Dear colleague,

In a perfect crystal set near a Bragg reflection, the direction of energy flow turns through a large angle when the incident beam turns through a small one. Below I derive this for the symmetric Laue case, obtain the intensity profile across the Borrmann fan, and end with a model of your silicon 220 plate under Mo Kα radiation.

## 1. Premises and conventions

- Fields vary as $e^{i(\mathbf K\cdot\mathbf r-\omega t)}$, and $k=\omega/c=2\pi/\lambda$ is the vacuum wave number.
- The crystal is nonmagnetic, with $\mathbf D=\varepsilon_0(1+\chi)\mathbf E$ and $\chi(\mathbf r)=\sum_{\mathbf g}\chi_g e^{i\mathbf g\cdot\mathbf r}$. It does not absorb: $\chi(\mathbf r)$ is real, so $\chi_{-h}=\chi_h^*$.
- $|\chi|\ll1$, and I keep the leading order in $\chi$.
- Two waves are retained, with wave vectors $\mathbf K_0$ and $\mathbf K_h=\mathbf K_0+\mathbf h$.
- The plate has parallel faces at $z=0$ and $z=t$. The $z$ axis is the inward normal, and $\mathbf h=h\hat{\mathbf x}$ lies in the surface. The reflecting planes therefore stand perpendicular to the faces.
- The Bragg angle $\theta$ is defined by $\sin\theta=h/(2k)$. Incidence is not grazing, and neither $\theta$ nor $C$, the polarisation factor below, is zero.

## 2. The two-wave equations

Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2\mathbf D/\varepsilon_0$. To first order $\varepsilon_0\mathbf E=(1-\chi)\mathbf D$, hence

$$\nabla\times\nabla\times[(1-\chi)\mathbf D]=k^2\mathbf D .$$

Insert $\mathbf D=\mathbf D_0e^{i\mathbf K_0\cdot\mathbf r}+\mathbf D_he^{i\mathbf K_h\cdot\mathbf r}$. Since $\nabla\cdot\mathbf D=0$, each amplitude is perpendicular to its wave vector. The double curl of $\mathbf Ve^{i\mathbf K\cdot\mathbf r}$ is $K^2\mathbf V_\perp e^{i\mathbf K\cdot\mathbf r}$, where $\mathbf V_\perp$ is the part of $\mathbf V$ perpendicular to $\mathbf K$. Collecting the terms in $e^{i\mathbf K_0\cdot\mathbf r}$ gives

$$\left[K_0^2(1-\chi_0)-k^2\right]D_0=K_0^2\,C\chi_{-h}D_h .$$

Here $C=1$ for $\mathbf D$ perpendicular to the plane of incidence and $C=\cos2\theta$ for $\mathbf D$ in that plane. The factor $C$ is the projection of one polarisation vector on the other.

Let $k_m=k/\sqrt{1-\chi_0}$ be the mean wave number in the crystal, and define $\xi_0=|\mathbf K_0|-k_m$ and $\xi_h=|\mathbf K_h|-k_m$. To leading order $K_0^2-k_m^2=2k\xi_0$. The equation above and its partner for $\mathbf K_h$ become

$$\xi_0D_0=\tfrac12kC\chi_{-h}D_h,\qquad \xi_hD_h=\tfrac12kC\chi_hD_0 .$$

A nonzero solution requires

$$\xi_0\xi_h=G^2,\qquad G=\tfrac12k|C||\chi_h| .$$

This is the dispersion surface. On it the amplitude ratio is $D_h/D_0=2\xi_0/(kC\chi_{-h})$, so that

$$\frac{|D_h|^2}{|D_0|^2}=\frac{\xi_0^2}{G^2}=\frac{\xi_0}{\xi_h}.\tag{1}$$

## 3. Energy flow is normal to the dispersion surface

The time-averaged Poynting vector is $\tfrac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$. For one point of the dispersion surface, the products of the 0 wave with the $h$ wave carry factors $e^{\pm i\mathbf h\cdot\mathbf r}$. These average to zero over a unit cell. The remaining terms are the flows of the two separate waves:

$$\mathbf S=\frac{c}{2\varepsilon_0}\left(|D_0|^2\hat{\mathbf s}_0+|D_h|^2\hat{\mathbf s}_h\right),$$

where, to leading order,

$$\hat{\mathbf s}_0=(-\sin\theta,\cos\theta),\qquad \hat{\mathbf s}_h=(\sin\theta,\cos\theta)$$

are the unit vectors along $\mathbf K_0$ and $\mathbf K_h$ in the $(x,z)$ plane.

Now take the gradient of $\xi_0\xi_h-G^2$ with respect to $\mathbf K_0$, with $\mathbf h$ fixed. The gradient of a vector's length is the unit vector along it, so

$$\nabla(\xi_0\xi_h)=\xi_h\hat{\mathbf s}_0+\xi_0\hat{\mathbf s}_h .$$

By (1) the two coefficients stand in the ratio $|D_0|^2:|D_h|^2$. The gradient is therefore parallel or antiparallel to $\mathbf S$, and **the cell-averaged energy flow is normal to the dispersion surface**.

## 4. Direction of flow against angle of incidence

Both wave vectors have length $k_m$ at the point where $K_{0x}=-h/2$ and $K_{hx}=+h/2$. Let $(q,s)$ be the displacement of $\mathbf K_0$ from that point. To first order

$$\xi_0=s\cos\theta-q\sin\theta,\qquad \xi_h=s\cos\theta+q\sin\theta .$$

The dispersion surface is then the hyperbola $s^2\cos^2\theta-q^2\sin^2\theta=G^2$.

Let the vacuum wave arrive at the angle $\theta+\Delta$ from the normal. The tangential component of the wave vector is continuous across the surface, so $-k\sin(\theta+\Delta)=-k\sin\theta+q$. To first order this gives $q=-k\Delta\cos\theta$. Define the scaled deviation

$$\eta=-\frac{q\sin\theta}{G}=\frac{\Delta\sin2\theta}{|C||\chi_h|}.$$

The hyperbola has two branches,

$$s_\pm=\pm\frac{G}{\cos\theta}\sqrt{1+\eta^2},\qquad \xi_0=G\left(\eta\pm\sqrt{1+\eta^2}\right),\qquad \xi_h=G\left(-\eta\pm\sqrt{1+\eta^2}\right).$$

Let $\Theta$ be the angle of $\mathbf S$ from the inward normal, positive towards $\mathbf h$. From the expression for $\mathbf S$ and from (1),

$$\frac{\tan\Theta}{\tan\theta}=\frac{|D_h|^2-|D_0|^2}{|D_h|^2+|D_0|^2}=\frac{\xi_0-\xi_h}{\xi_0+\xi_h},$$

and therefore

$$\boxed{\,p\equiv\frac{\tan\Theta}{\tan\theta}=\pm\frac{\eta}{\sqrt{1+\eta^2}}\,}\tag{2}$$

As $\eta$ runs from $-\infty$ to $+\infty$, $p$ sweeps the interval from $-1$ to $+1$ on each branch, in opposite senses. The flow directions fill the wedge between the forward direction ($p=-1$) and the diffracted direction ($p=+1$). This wedge is the Borrmann fan. Its opening angle is $2\theta$, and its width on the exit face is $2t\tan\theta$.

The same direction governs a wave packet. For a packet of one branch entering at $x=0$, the phase $qx+s_\pm t$ is stationary in $q$ at

$$x=-t\,\frac{ds_\pm}{dq}=t\tan\Theta=p\,t\tan\theta .$$

The packet's centre thus leaves at the point to which $\mathbf S$ leads.

## 5. Angular amplification

Differentiate (2) on the upper branch. Since $dp/d\eta=(1+\eta^2)^{-3/2}$ and $1-p^2=1/(1+\eta^2)$,

$$\frac{1}{\cos^2\Theta}\frac{d\Theta}{d\Delta}=\tan\theta\,(1-p^2)^{3/2}\,\frac{\sin2\theta}{|C||\chi_h|}.$$

With $\tan\theta\sin2\theta=2\sin^2\theta$ and $1/\cos^2\Theta=1+p^2\tan^2\theta$,

$$\frac{d\Theta}{d\Delta}=\frac{2\sin^2\theta}{|C||\chi_h|}\;\frac{(1-p^2)^{3/2}}{1+p^2\tan^2\theta}.$$

The lower branch has the opposite sign. The second factor falls as $p^2$ grows, so the magnitude is greatest at the centre of the fan, where

$$\boxed{\,M_0=\left|\frac{d\Theta}{d\Delta}\right|_{\eta=0}=\frac{2\sin^2\theta}{|C||\chi_h|}\,}\tag{3}$$

## 6. Amplitudes of the two branches

Let a plane wave of unit amplitude enter. To leading order in $\chi$, the boundary conditions at $z=0$ are

$$D_0^++D_0^-=1,\qquad D_h^++D_h^-=0 .$$

The amplitude ratios are $D_h^\pm/D_0^\pm=u\left(\eta\pm\sqrt{1+\eta^2}\right)$, where $u=|C||\chi_h|/(C\chi_{-h})$ has unit modulus. Solving the pair gives

$$D_0^\pm=\frac12\left(1\mp\frac{\eta}{\sqrt{1+\eta^2}}\right),\qquad D_h^\pm=\pm\frac{u}{2\sqrt{1+\eta^2}} .$$

At depth $t$ the branches carry phases $s_\pm t=\pm A\sqrt{1+\eta^2}$, with

$$A=\frac{Gt}{\cos\theta}=\frac{\pi t}{\Lambda},\qquad \Lambda=\frac{\lambda\cos\theta}{|C||\chi_h|}.$$

Apart from the common carrier wave, the diffracted amplitude is $iu\,f(\eta)$ with

$$f(\eta)=\frac{\sin\left(A\sqrt{1+\eta^2}\right)}{\sqrt{1+\eta^2}} .$$

At $\eta=0$ its square is $\sin^2(\pi t/\Lambda)$, which repeats when the thickness grows by $\Lambda$.

## 7. The profile behind a narrow slit

Let the slit be a line at $x=0$, with entrance field $a\,\delta(x)e^{-ikx\sin\theta}$. Its spectrum in $q$ is uniform. I apply the linearised equations of section 4 to all of it.

Each component contributes a factor $e^{iqx}$. With $q=-G\eta/\sin\theta$ and $x=p\,t\tan\theta$ one finds $qx=-A\eta p$. The diffracted field on the exit face is thus

$$D_h(p)=iua\,\frac{G}{2\pi\sin\theta}\int_{-\infty}^{\infty}f(\eta)\,e^{-iA\eta p}\,d\eta .\tag{4}$$

To evaluate the integral, average $e^{i\mathbf v\cdot\mathbf n}$ over all directions of a unit vector $\mathbf n$. With the polar axis along $\mathbf v$, the average is $\sin v/v$. Now choose another axis, along which $\mathbf v$ has component $A\eta$, with perpendicular component $A$. Then $v=A\sqrt{1+\eta^2}$. Let $p'$ be the component of $\mathbf n$ along this axis. The azimuthal average gives a Bessel function, and equating the two results yields

$$f(\eta)=\frac A2\int_{-1}^{1}J_0\!\left(A\sqrt{1-p'^2}\right)e^{iA\eta p'}\,dp' .$$

By Fourier inversion, the integral in (4) is $\pi J_0(A\sqrt{1-p^2})$ for $|p|<1$ and zero for $|p|>1$. Inside the fan, therefore,

$$|D_h|^2=\frac{|a|^2G^2}{4\sin^2\theta}\,J_0^2\!\left(A\sqrt{1-p^2}\right).$$

Where $X=A\sqrt{1-p^2}\gg1$, the leading asymptotic form is $J_0^2(X)=\dfrac{2}{\pi X}\cos^2\!\left(X-\dfrac\pi4\right)$. Averaging over a fringe replaces $\cos^2$ by $\tfrac12$, and with $A=Gt/\cos\theta$

$$\boxed{\,\left\langle|D_h|^2\right\rangle=\frac{|a|^2G}{4\pi\,t\,\sin\theta\tan\theta}\;\frac{1}{\sqrt{1-p^2}}\,}\tag{5}$$

The averaged intensity rises from the centre of the fan towards both edges.

Counting energy along the flow lines gives the same law and shows where it comes from:

1. By Parseval's theorem, the entrance field carries $|a|^2\,dq/(2\pi)$ in the interval $dq$.
2. Each branch passes the fraction $|D_h^\pm|^2=\dfrac{1}{4(1+\eta^2)}=\dfrac{1-p^2}{4}$ into the diffracted wave.
3. The interval maps onto the exit face through $|dq|=(G/\sin\theta)\,|d\eta|$, $|d\eta|=(1-p^2)^{-3/2}|dp|$ and $|dx|=t\tan\theta\,|dp|$.
4. At each $p$ both branches arrive, one from $\eta$ and the other from $-\eta$. Their interference term is what the fringe average removes, so the intensities add.

The product of these factors is (5). The amplification thins out the flow lines at the centre as $(1-p^2)^{3/2}$, while the diffracted fraction grows there as $1-p^2$. The quotient leaves $(1-p^2)^{-1/2}$.

## 8. Your plate, as a model

Take a plate 1 mm thick and polarisation perpendicular to the plane of incidence, so $C=1$. To represent silicon 220 with Mo Kα radiation I use a nonabsorbing model crystal with an assumed wavelength of 0.071 nm, an assumed plane spacing of 0.192 nm and an assumed $|\chi_h|$ of 2 × 10⁻⁶. The results belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Bragg angle | $\sin\theta=\lambda/(2d)$ | 10.7° |
| Deviation at $\eta=1$ | $\lvert\chi_h\rvert/\sin2\theta$ | 5.50 × 10⁻⁶ rad |
| Fringe period in thickness | $\Lambda=\lambda\cos\theta/\lvert\chi_h\rvert$ | 34.9 µm |
| Phase parameter | $A=\pi t/\Lambda$ | 90.0 |
| Fan width on the exit face | $2t\tan\theta$ | 0.376 mm |
| Amplification at the centre | $M_0=2\sin^2\theta/\lvert\chi_h\rvert$ | 3.42 × 10⁴ |

At $p=$ 0.9, equation (5) gives an averaged intensity 2.29 times that at the centre.

To see the amplification at work, warm the plate uniformly by 1 K. Let it expand freely, and keep the incident direction, the wavelength, the orientation of the planes and $\chi_h$ fixed. The compiled linear expansion of silicon is $\alpha=$ 2.6 ppm/K (293 K, Kaye and Laby Online). Differentiating $\lambda=2d\sin\theta$ at fixed $\lambda$ shows that the Bragg angle falls by $\alpha\,\delta T\tan\theta$. A beam that was at the centre of the reflection therefore acquires the deviation

$$\Delta=\alpha\,\delta T\tan\theta,\qquad \eta=\frac{\Delta\sin2\theta}{|\chi_h|}=M_0\,\alpha\,\delta T .$$

In numbers, $\Delta$ is 4.89 × 10⁻⁷ rad and $\eta$ is 0.0889. Equation (2) then turns the energy flow by 0.954° from the normal, towards $\mathbf h$ on the upper branch and away from it on the lower. On the exit face the centre of a one-branch packet, with a spread in $\eta$ much smaller than 1, moves by 16.7 µm. The ratio $\Theta/\Delta$ is 3.40 × 10⁴, within one percent of $M_0$.

The angle $\Theta$ of the energy flow from the inward normal is plotted against the deviation $\Delta$ of the incident beam for both branches, with $\lambda=$ 0.071 nm, a plane spacing of 0.192 nm, $|\chi_h|=$ 2 × 10⁻⁶ and $C=1$ held fixed. The two branches turn in opposite senses, most steeply at $\Delta=0$, and flatten towards the edges of the fan at $\pm$10.7°. Note the scales: the deviation is in microradians, the flow angle in degrees.

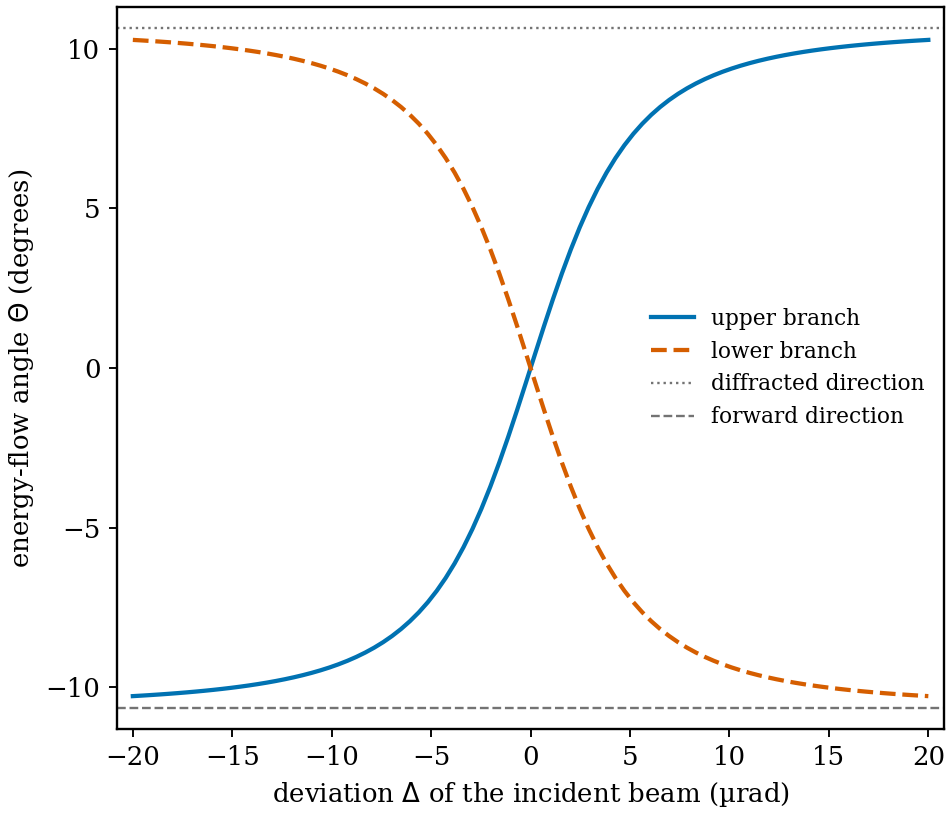

